# Reading a δ splitting off a flat bottom

Take one nearest-neighbour bond in an fcc crystal, along (110), with a d orbital on each end. Hold the crystal still, turn both orbitals together about the bond, and follow the hopping integral between them. The crystal is a model: Gaussian d orbitals, which are not orthogonalised, and an attractive Gaussian well on every site. If only the two bond atoms supplied the potential, the turn would change nothing, which is the grey dotted line. Every departure from that line comes from third atoms.

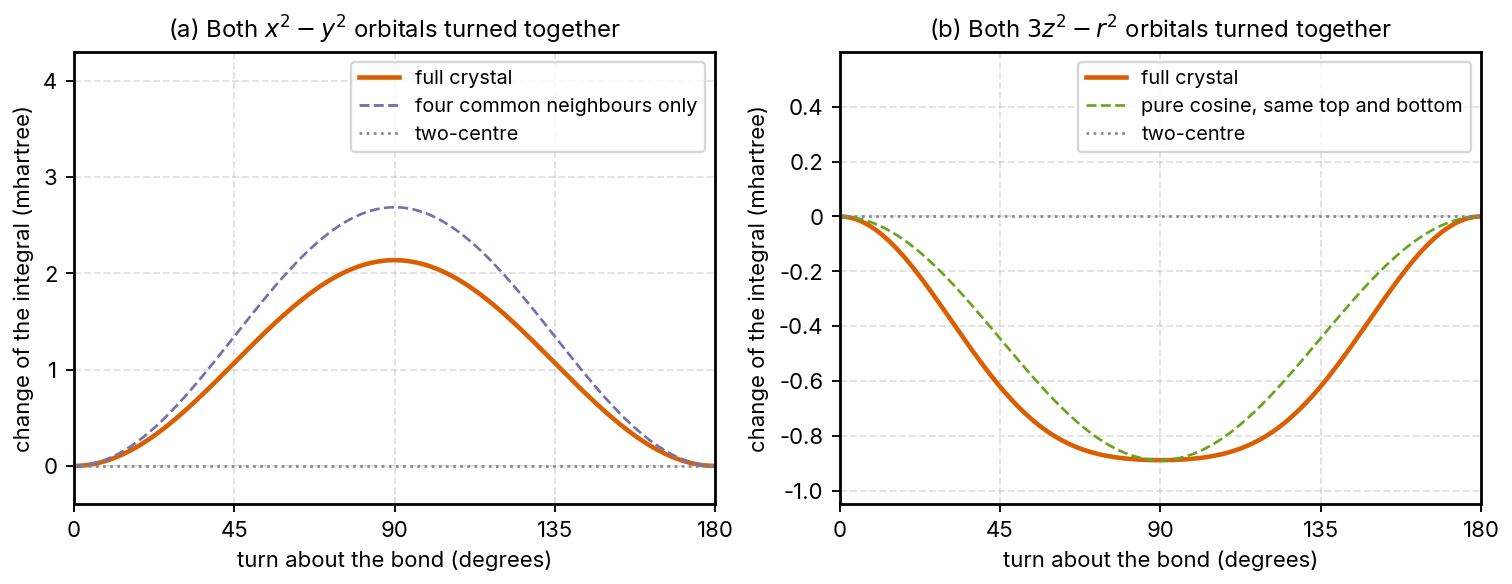

I want one number from this picture: the splitting between the two δ integrals of the bond. No curve here plots it, but the right-hand panel contains it.

## One shape with no freedom, one with some

Start on the left, with the orange curve. Put a finger on its top at 90°, then go back to 45°: you are at half the height. The blue dashed curve, with only the four atoms that neighbour both ends of the bond, does the same at a larger scale.

They have no choice. Call the bond direction $u$, the direction across it in the $xy$ plane $v$, and the third axis $z$. For this bond, $x^2-y^2$ is a pure π orbital, $uv$ up to a sign. Turning it by $\theta$ mixes in $uz$, and the integral follows $\sin^2\theta$. The height is the splitting of the π pair, and once you know it, the rest of the curve tells you nothing new.

Now repeat the test on the right. The orange curve at 45° has gone well past half its final depth. The green dashed curve, a pure cosine with the same top and bottom, shows where half depth would be. So a second parameter is at work.

The reason is that $3z^2-r^2$ is a mixture in bond axes: one quarter σ, three quarters δ, the δ part being $v^2-z^2$. Under the turn, σ stays as it is, while the δ part rotates at twice the angle. At 45° it has become $vz$, the other δ orbital. At 90° it is $v^2-z^2$ again, with its sign reversed.

That gives two contributions. Let $M$ be the integral that mixes σ with $v^2-z^2$, and let $\Delta$ be the δ integral for $v^2-z^2$ minus the one for $vz$. The change is

$$
-\frac{\sqrt3}{2}M\,(1-\cos2\theta)\;-\;\frac34\,\Delta\,\sin^2 2\theta .
$$

At 90° the second term is zero. A sign reversal on both orbitals leaves a δ–δ integral alone and flips only the σ–δ cross terms. The depth of the orange curve is therefore $\sqrt3M$, with no δ splitting in it. Read the depth at the bottom and divide by $\sqrt3$: you should get $M\approx0.51$ mhartree.

At 45° the second term is at its largest. Look at the vertical gap between green and orange there. It is a little less than one grid step, about 0.18 mhartree, and it equals $\tfrac34\Delta$. So

$$
\Delta\approx\frac{4}{3}\times0.18=0.24\ \text{mhartree}.
$$

The sign comes with it. Orange lies below green, so the $vz$ integral is the lower of the two. We have found a splitting of about a quarter of a millihartree between two integrals that a two-centre table would list as one number.

## What the flat bottom adds

Look at the bottom of the orange curve. Between about 75° and 105° it hardly moves, while the green curve is plainly bent. This gives us a check on $\Delta$ from a different part of the curve.

Step away from 90° by a small angle $\varepsilon$, in radians. The curve rises from its bottom by

$$
\left(\sqrt3M-3\Delta\right)\varepsilon^2 .
$$

The mixing bends the curve upwards and the δ splitting bends it downwards. They would cancel exactly at $\Delta=M/\sqrt3\approx0.29$ mhartree. Our value, 0.24, is about 80 percent of that, so most of the curvature should be gone, but not all of it. That is the bottom you see: very flat, with its minimum still at 90°.

The same two terms add at the other end. Near 0° the curve falls as $(\sqrt3M+3\Delta)\varepsilon^2$, which is why orange leaves the zero line so much faster than green. A splitting less than half as large as $M$ has almost as much say in the curvature as the mixing does, because its term oscillates twice as fast.

You can now predict a curve that isn't drawn. Keep $M$ and double $\Delta$ to 0.48 mhartree. That is beyond the cancelling value, so 90° becomes a small hump between two minima. Setting the slope to zero gives

$$
\cos2\theta=-\frac{M}{\sqrt3\,\Delta}\approx-0.61,
$$

which puts the minima near 64° and 116°. The depth at 90° would be exactly what it is now.